## Appendix: Self-interaction error at the carbon K edge of ethylene

### Problem

Model the C K edge of ethylene as the singlet transition from a doubly occupied orbital $\phi_{1s}$, localized on one carbon atom, to the empty $\pi^*$ orbital $\phi_a$. Lengths are in Bohr radii $a_0$, densities in $a_0^{-3}$, and the hartree is $E_h$ = 27.211 eV. Adopt these premises:

1. The functional contains a fraction $c_x$ of exact exchange, a fraction $1-c_x$ of local-density (LDA) exchange, and no correlation. The same real, frozen orbitals serve for every $c_x$, so $c_x=1$ is unrelaxed Hartree–Fock (HF).
2. The core is hydrogenic, $\phi_{1s}=(Z^3/\pi)^{1/2}e^{-Zr}$, with $Z$ = 6.
3. Core–valence overlap is neglected: integrals containing the product of $\phi_{1s}$ with another orbital at the same point are dropped, and the LDA potential acting on $\phi_{1s}$ is that of the $1s^2$ density.
4. The electron–hole attraction $J=(1s\,1s|aa)$ = 16 eV and the level difference $D=\varepsilon_a^{\rm HF}-\varepsilon_a^{\rm LDA}$ = 4 eV are assumed model parameters. Here $(pq|rs)$ is the Coulomb integral between $\phi_p\phi_q$ and $\phi_r\phi_s$.

Find (a) the LDA self-interaction error of the 1s level and (b) the shift of the edge from HF for $c_x$ = 0, 0.25 and 0.5, in the single-transition Tamm–Dancoff approximation.

### Solution

**(a)** By Gauss's law, the density $\phi_{1s}^2$ repels an electron with potential energy

$$V(r)=\frac{1-(1+Zr)e^{-2Zr}}{r}\,E_h .$$

The Hartree term of the 1s level therefore includes the self-repulsion

$$U=4Z^3\int_0^\infty r^2e^{-2Zr}V(r)\,dr=\left(1-\frac14-\frac18\right)ZE_h=\frac58ZE_h .$$

Exact exchange contributes $-U$ = −102.0 eV and cancels it.

The LDA exchange potential is $v_x=-(3n/\pi)^{1/3}E_h$. With $n=2\phi_{1s}^2$ it contributes

$$\langle v_x\rangle=-\left(\frac{6}{\pi^2}\right)^{1/3}4Z^4E_h\int_0^\infty r^2e^{-8Zr/3}\,dr=-\frac{27}{64}\left(\frac{6}{\pi^2}\right)^{1/3}ZE_h ,$$

which is -58.3 eV. The uncancelled self-repulsion is

$$U+\langle v_x\rangle=\sigma ZE_h,\qquad \sigma=\frac58-\frac{27}{64}\left(\frac{6}{\pi^2}\right)^{1/3}.$$

With $\sigma$ = 0.268, the LDA 1s level lies 1.61 $E_h$ = 43.7 eV above the HF level.

**(b)** With the adiabatic kernel $f_x=\partial v_x/\partial n$, the singlet excitation energy is

$$\omega=\varepsilon_a-\varepsilon_{1s}-c_xJ+2(1s\,a|1s\,a)+2(1-c_x)\int\phi_{1s}^2\,f_x\,\phi_a^2\,d^3r .$$

Premise 3 removes the last two terms. The attraction $J$ couples two separate densities and survives:

$$\omega=\varepsilon_a-\varepsilon_{1s}-c_xJ .$$

For LDA, $\omega$ is thus the orbital energy difference. With frozen orbitals the kinetic, nuclear and Hartree terms do not depend on $c_x$, so both levels are linear in it:

$$\varepsilon_{1s}=\varepsilon_{1s}^{\rm HF}+(1-c_x)\sigma ZE_h,\qquad \varepsilon_a=\varepsilon_a^{\rm HF}-(1-c_x)D .$$

Subtracting $\omega^{\rm HF}=\varepsilon_a^{\rm HF}-\varepsilon_{1s}^{\rm HF}-J$ gives

$$\boxed{\omega-\omega^{\rm HF}=-(1-c_x)\,\sigma ZE_h+(1-c_x)(J-D)}$$

The first term is the core self-interaction error, and the second is a valence term. For the model they are:

| $c_x$ | Core term (eV) | Valence term (eV) | Edge shift (eV) |
|---|---|---|---|
| 0 | -43.7 | 12.0 | -31.7 |
| 0.25 | -32.8 | 9.0 | -23.8 |
| 0.5 | -21.8 | 6.0 | -15.8 |

Since $0<V(r)<E_h/r$, the attraction obeys $0<J<E_h\langle\phi_a|r^{-1}|\phi_a\rangle$. At fixed $\phi_a$ and $D$ the valence term therefore stays bounded as $Z$ grows. The core term lowers the LDA edge by 7.28 eV per unit of nuclear charge, and a hybrid retains the fraction $1-c_x$ of this error.

The plot below shows the edge shift against $Z$ for $c_x$ = 0, 0.25 and 0.5, with $J$ = 16 eV and $D$ = 4 eV held fixed and carbon marked at $Z$ = 6. Each line falls with slope $-(1-c_x)\sigma E_h$, so exact exchange reduces the shift at every $Z$, but at any fixed $c_x<1$ the edge moves further below the HF value as the nuclear charge grows.

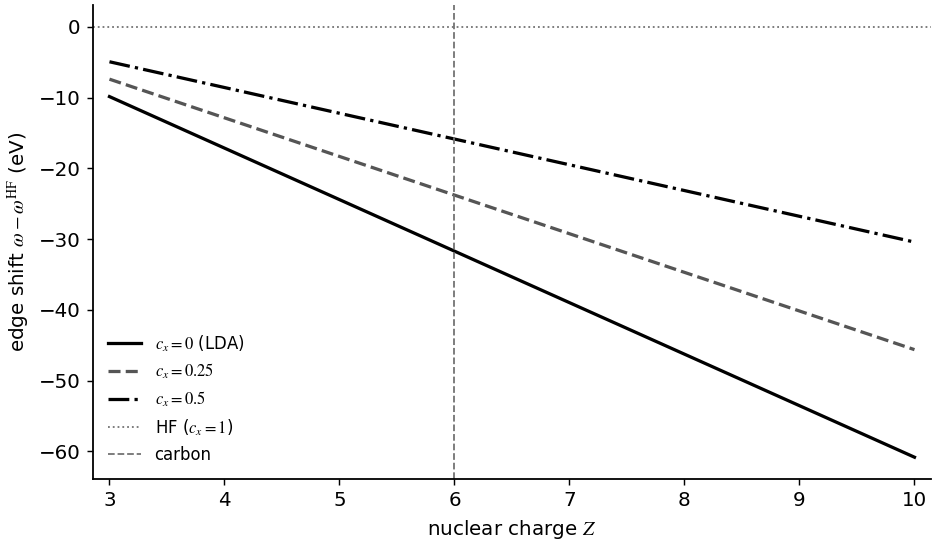

